# Wien's scaling law and the collapse of three fixed-point spectra

## The law

Let $u(\nu,T)\,d\nu$ be the energy per volume of equilibrium radiation at temperature $T$ in the frequency band $d\nu$. Let $L_\lambda$ be its radiance per unit vacuum wavelength $\lambda=c/\nu$, and $M$ the power per area that leaves a small hole in the cavity (the exitance). Then

$$u(\nu,T)=\nu^3 f(\nu/T),\qquad L_\lambda(\lambda,T)=T^5\,G(\lambda T),\tag{1}$$

where $f$ and $G$ are functions of one variable. Spectra taken at different temperatures therefore fall on one curve when $L_\lambda/T^5$ is plotted against $\lambda T$. The exitance and the wavelength $\lambda_{\max}$ at which $L_\lambda$ peaks obey

$$M=\sigma T^4,\qquad \lambda_{\max}T=b,\tag{2}$$

with constants $\sigma$ and $b$. These results follow from five premises, none of which is a quantum hypothesis.

1. The cavity is an evacuated cube of side $\ell$ and volume $V=\ell^3$, large enough for its modes to be treated as a continuum.
2. Equilibrium radiation is homogeneous and isotropic, and $u$ does not depend on the size or the wall material of the cavity (Kirchhoff's law).
3. During a change of size the walls are perfect mirrors and the shape is kept. Each mode is an independent harmonic oscillator whose frequency follows $\ell$. The change is taken in the slow limit, where it is reversible and conserves the entropy $S$ for any distribution of energy over the modes.
4. At given energy $U$ and volume $V$, equilibrium is the unique state of greatest entropy, and $T=(\partial U/\partial S)_V$.
5. The energy per volume is finite, and $L_\lambda$ has a single maximum as a function of $\lambda$.

## Problem

Three model cavities, labelled Ag, Au and Cu, stand for silver, gold and copper fixed-point radiators. Their temperatures are assumed round parameters: $T_{\rm Ag}$ = 1230 K, $T_{\rm Au}$ = 1340 K and $T_{\rm Cu}$ = 1360 K. All numerical results belong to these model cavities.

The table gives five radiance readings for each cavity, with $\lambda$ in nm and $L_\lambda$ in W m⁻² sr⁻¹ nm⁻¹.

| Row | Ag: $\lambda$ | Ag: $L_\lambda$ | Au: $\lambda$ | Au: $L_\lambda$ | Cu: $\lambda$ | Cu: $L_\lambda$ |
|---|---|---|---|---|---|---|
| 1 | 1000.0 | 0.9904 | 917.9 | 1.520 | 904.4 | 1.637 |
| 2 | 1500.0 | 6.440 | 1376.9 | 9.884 | 1356.6 | 10.64 |
| 3 | 2500.0 | 11.44 | 2294.8 | 17.55 | 2261.0 | 18.90 |
| 4 | 4000.0 | 6.600 | 3671.6 | 10.13 | 3617.6 | 10.91 |
| 5 | 8000.0 | 1.096 | 7343.3 | 1.682 | 7235.3 | 1.812 |

Three further data are given for the Ag cavity:

- Its spectrum peaks at 2355.9 nm, where the radiance is 11.53 W m⁻² sr⁻¹ nm⁻¹.
- Its exitance is 1.298 × 10⁵ W m⁻².
- Its radiance at 1105.7 nm is 1.833 W m⁻² sr⁻¹ nm⁻¹.

The readings are synthetic. They are values of Planck's formula

$$L_\lambda=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{hc/\lambda k_BT}-1},\tag{3}$$

with $h$ the Planck constant and $k_B$ the Boltzmann constant. Parts (a) to (e) are to be solved without this formula. The speed of light is $c$ = 2.998 × 10⁸ m/s, and unrounded values are carried through the arithmetic.

**(a)** Derive (1) and (2) from the premises.

**(b)** Reduce the three spectra to one curve.

**(c)** Find $b$ and $\sigma$, and predict the peak wavelength, peak radiance and exitance of the Au and Cu cavities.

**(d)** From the Ag data, find the radiance of the Cu cavity at 1000 nm and its ratio to the Ag radiance at the same wavelength.

**(e)** A mirrored cube of side $\ell_0$ = 100 mm holds equilibrium radiation at $T_{\rm Cu}$. Find the sides at which slow expansion has turned this radiation into the Au and the Ag spectrum, and the work done by the radiation.

## Solution

### (a) Derivation

**Mode frequencies.** A standing wave in the mirrored cube is labelled by non-negative integers $n_1,n_2,n_3$, at least two of them nonzero, and has the frequency

$$\nu=\frac{c}{2\ell}\sqrt{n_1^2+n_2^2+n_3^2}.$$

The integers stay fixed as the walls move, so $\nu V^{1/3}$ is invariant. When $\ell$ becomes $s\ell$, the volume becomes $s^3V$ and every frequency becomes $\nu/s$.

**The adiabatic invariant.** With $\omega=2\pi\nu$, the suitably normalised amplitude $q$ of a mode obeys $\ddot q+\omega^2q=0$, and the mode energy is $E=\tfrac{1}{2}(\dot q^2+\omega^2q^2)$. Differentiation gives

$$\dot E=\dot q\,(\ddot q+\omega^2q)+\omega\dot\omega\,q^2=\frac{\dot\omega}{\omega}\,\omega^2q^2 .$$

In the slow limit $\dot\omega/\omega$ is constant over a period, and the period average of $\omega^2q^2$ is $E$. Hence $dE/E=d\omega/\omega$, or

$$\frac{E}{\nu}=\text{constant}.\tag{4}$$

For walls moving at constant speed, the approach to this limit can be followed in closed form. Put $\ell=\ell_0\tau$ with $\tau=1+\kappa t$, so that $\omega=\omega_0/\tau$. For $0<\kappa<2\omega_0$ the oscillator equation has the general solution

$$q=A\sqrt{\tau}\,\cos\varphi,\qquad \varphi=\beta\ln\tau+\varphi_0,\qquad \beta^2=\frac{\omega_0^2}{\kappa^2}-\frac{1}{4} ,$$

with constants $A$ and $\varphi_0$. Substitution into the energy gives

$$\frac{E}{\omega}=\frac{A^2\omega_0}{2}\left[1+\frac{\kappa^2}{4\omega_0^2}\left(\cos2\varphi-2\beta\sin2\varphi\right)\right].$$

The ratio oscillates about a fixed value with relative amplitude $\kappa/2\omega_0$, which vanishes in the slow limit. By (4), the expansion divides the energy of every mode by $s$, and with it the total energy $U$.

**Equilibrium is preserved.** The expansion carries each state of energy $U$ in the volume $V$ into a state of energy $U/s$ in the volume $s^3V$. Slow compression undoes it, so the correspondence is one to one, and by premise 3 corresponding states have equal entropy. The state of greatest entropy in the first set thus goes into the state of greatest entropy in the second. By premise 4, equilibrium radiation remains equilibrium radiation, and its energy satisfies

$$U(S,s^3V)=\frac{U(S,V)}{s}.\tag{5}$$

**Temperature.** Differentiating (5) with respect to $S$ at fixed $V$ and $s$ shows that the final temperature is $T/s$. Therefore

$$VT^3=\text{constant},\qquad \frac{\nu}{T}=\text{constant for each mode}.\tag{6}$$

Equation (5) also says that $U\propto V^{-1/3}$ at fixed $S$, so the radiation pressure is $p=-(\partial U/\partial V)_S=\tfrac{1}{3}\,U/V$.

**The spectrum.** Before the expansion, the modes in a band $d\nu$ at $\nu$ hold the energy $V\,u(\nu,T)\,d\nu$. Afterwards the same modes fill a band $d\nu/s$ at $\nu/s$, in the volume $s^3V$ and at the temperature $T/s$. By premise 2 the same function $u$ describes both states. The energy of these modes has been divided by $s$, so

$$s^3V\,u\!\left(\frac{\nu}{s},\frac{T}{s}\right)\frac{d\nu}{s}=\frac1s\,V\,u(\nu,T)\,d\nu ,$$

which simplifies to

$$u(\nu,T)=s^3\,u\!\left(\frac{\nu}{s},\frac{T}{s}\right).\tag{7}$$

This holds for every $s>0$, with $s<1$ describing compression. Choose a fixed reference temperature $T_0$ and set $s=T/T_0$. With $y=\nu/T$, equation (7) becomes

$$u(\nu,T)=\nu^3f(y),\qquad f(y)=\frac{u(yT_0,T_0)}{(yT_0)^3},$$

which is the first form of (1).

Isotropic radiation travels at the speed $c$ and is spread over the solid angle $4\pi$. Since $|d\nu/d\lambda|=c/\lambda^2$,

$$L_\lambda=\frac{c}{4\pi}\,\frac{c}{\lambda^2}\,u\!\left(\frac{c}{\lambda},T\right)=T^5G(\lambda T),\qquad G(x)=\frac{c^5}{4\pi x^5}\,f\!\left(\frac{c}{x}\right).$$

This is the second form of (1), with $x=\lambda T$.

**The two corollaries.** Let $\theta$ be the angle from the normal of the hole. The integral of $\cos\theta$ over the outward hemisphere is $\pi$, so

$$M=\pi\int_0^\infty L_\lambda\,d\lambda=T^4\,\pi\int_0^\infty G(x)\,dx\equiv\sigma T^4 .$$

The integral is finite by premise 5. The relation between $L_\lambda$ and $u$ also gives

$$\frac{U}{V}=\frac{4\pi}{c}\int_0^\infty L_\lambda\,d\lambda=\frac{4M}{c}.\tag{8}$$

At fixed $T$ the factor $T^5$ does not affect the position of the maximum. The radiance therefore peaks where $\lambda T$ equals the position $b$ of the maximum of $G$, which completes the proof of (2).

### (b) Collapse of the spectra

Each reading is converted to the pair $x=\lambda T$, $G=L_\lambda/T^5$. For row 1 of the Ag cavity,

- $x$ = 1000.0 nm × 1230 K = 1.230 mm K,
- $G$ = (0.9904 W m⁻² sr⁻¹ nm⁻¹)/(1230 K)⁵ = 3.518 × 10⁻¹⁶ W m⁻² sr⁻¹ nm⁻¹ K⁻⁵.

For row 1 of the Cu cavity,

- $x$ = 904.4 nm × 1360 K = 1.230 mm K,
- $G$ = (1.637 W m⁻² sr⁻¹ nm⁻¹)/(1360 K)⁵ = 3.518 × 10⁻¹⁶ W m⁻² sr⁻¹ nm⁻¹ K⁻⁵.

In every row the three wavelengths give the same $x$. The reduced readings, in W m⁻² sr⁻¹ nm⁻¹ K⁻⁵, are as follows.

| Row | $x$ (mm K) | $G$ from Ag | $G$ from Au | $G$ from Cu |
|---|---|---|---|---|
| 1 | 1.230 | 3.518 × 10⁻¹⁶ | 3.518 × 10⁻¹⁶ | 3.518 × 10⁻¹⁶ |
| 2 | 1.845 | 2.288 × 10⁻¹⁵ | 2.288 × 10⁻¹⁵ | 2.288 × 10⁻¹⁵ |
| 3 | 3.075 | 4.062 × 10⁻¹⁵ | 4.062 × 10⁻¹⁵ | 4.062 × 10⁻¹⁵ |
| 4 | 4.920 | 2.344 × 10⁻¹⁵ | 2.344 × 10⁻¹⁵ | 2.344 × 10⁻¹⁵ |
| 5 | 9.840 | 3.894 × 10⁻¹⁶ | 3.894 × 10⁻¹⁶ | 3.894 × 10⁻¹⁶ |

The three columns agree, so the fifteen readings reduce to five points of a single curve $G(x)$.

### (c) Peaks and exitances

Any function $f$ satisfies (7), so the scaling argument leaves $b$ and $\sigma$ undetermined. The Ag data fix them:

- $b$ = 2355.9 nm × 1230 K = 2.898 mm K,
- $\sigma$ = (1.298 × 10⁵ W m⁻²)/(1230 K)⁴ = 5.670 × 10⁻⁸ W m⁻² K⁻⁴.

For a cavity at temperature $T$, put $r=T/T_{\rm Ag}$. By (1) and (2), its peak wavelength is that of the Ag cavity divided by $r$, its peak radiance is $r^5$ times the Ag value, and its exitance is $r^4$ times the Ag value.

| Cavity | $r$ | $\lambda_{\max}$ (nm) | Peak $L_\lambda$ (W m⁻² sr⁻¹ nm⁻¹) | $M$ (W m⁻²) |
|---|---|---|---|---|
| Au | 1.0894 | 2162.5 | 17.69 | 1.828 × 10⁵ |
| Cu | 1.1057 | 2130.7 | 19.06 | 1.940 × 10⁵ |

### (d) Comparison at one wavelength

The pairs $(\lambda,\,rT_{\rm Ag})$ and $(r\lambda,\,T_{\rm Ag})$ have the same $x$. Equation (1) then gives

$$L_\lambda(\lambda,\,rT_{\rm Ag})=r^5\,L_\lambda(r\lambda,\,T_{\rm Ag}).$$

For the Cu cavity at $\lambda$ = 1000 nm, the Ag reading needed is the one at $r\lambda$ = 1105.7 nm. The Cu radiance is

$L_\lambda$ = 1.653 × 1.833 W m⁻² sr⁻¹ nm⁻¹ = 3.030 W m⁻² sr⁻¹ nm⁻¹.

This is 3.06 times the Ag radiance in row 1. The ratio exceeds $r^5$ because raising $T$ at fixed $\lambda$ also increases $x$, and both values of $x$ lie below $b$, where $G$ rises.

### (e) The mirrored cube

The initial volume is $V_0=\ell_0^3$ = 0.00100 m³. By (8) the initial energy is

$U_0=4M_{\rm Cu}V_0/c$ = 4 × (1.940 × 10⁵ W m⁻²) × (0.00100 m³)/(2.998 × 10⁸ m/s) = 2.588 × 10⁻⁶ J,

and the initial pressure is $p_0=\tfrac{1}{3}\,U_0/V_0$ = 8.63 × 10⁻⁴ Pa.

By (6), the temperature $T$ is reached at $s=T_{\rm Cu}/T$. Along the way $p=p_0(V_0/V)^{4/3}$, so the work done by the radiation is

$$W=\int_{V_0}^{s^3V_0}p\,dV=3p_0V_0\left(1-\frac1s\right)=U_0\left(1-\frac1s\right).$$

This equals the energy $U_0-U_0/s$ that the modes lose according to (4).

| Spectrum reached | $s$ | Side $s\ell_0$ (mm) | Energy $U_0/s$ (J) | Work $W$ (J) |
|---|---|---|---|---|
| Au | 1.0149 | 101.49 | 2.550 × 10⁻⁶ | 3.81 × 10⁻⁸ |
| Ag | 1.1057 | 110.57 | 2.341 × 10⁻⁶ | 2.47 × 10⁻⁷ |

The three spectra are thus successive states of one expanding body of radiation. Each mode keeps its value of $\lambda T$ during the expansion, so each row of the data table follows one group of modes through the three states.

### Check against the source of the readings

Formula (3) has the form (1), with

$$f(y)=\frac{8\pi h}{c^3}\,\frac{1}{e^{hy/k_B}-1},\qquad G(x)=\frac{2hc^2}{x^5}\,\frac{1}{e^{hc/xk_B}-1}.$$

Direct maximisation of (3) at $T_{\rm Cu}$ gives a peak at 2130.7 nm, and direct integration gives an exitance of 1.940 × 10⁵ W m⁻². Its value at 1000 nm is 3.030 W m⁻² sr⁻¹ nm⁻¹. All three agree with the results of (c) and (d), which were obtained from the Ag data and the scaling law without $h$ or $k_B$.

The plot below shows the spectra (3) at 1230 K, 1340 K and 1360 K on a logarithmic wavelength axis, together with two Ag data points and the three points predicted from them. Dividing $\lambda$ by $r$ and multiplying $L_\lambda$ by $r^5$ carries the Ag peak to the Au and Cu peaks, and the Ag reading at 1105.7 nm to the Cu radiance at 1000 nm. Each predicted point lies on the curve for its cavity.

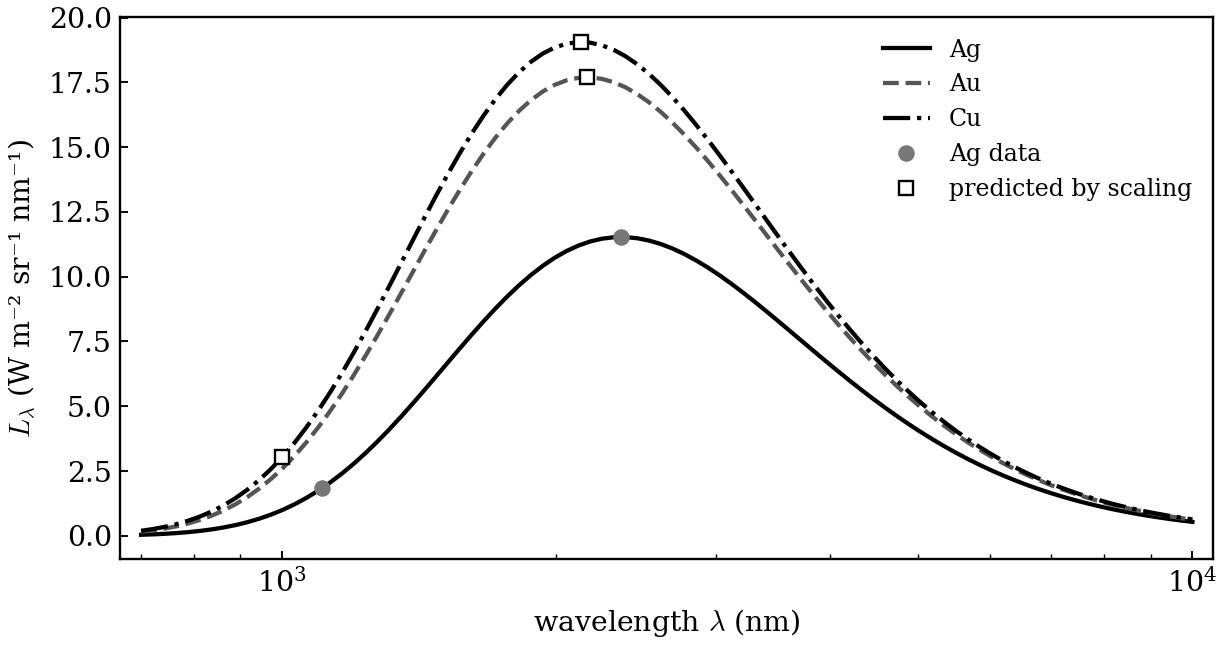

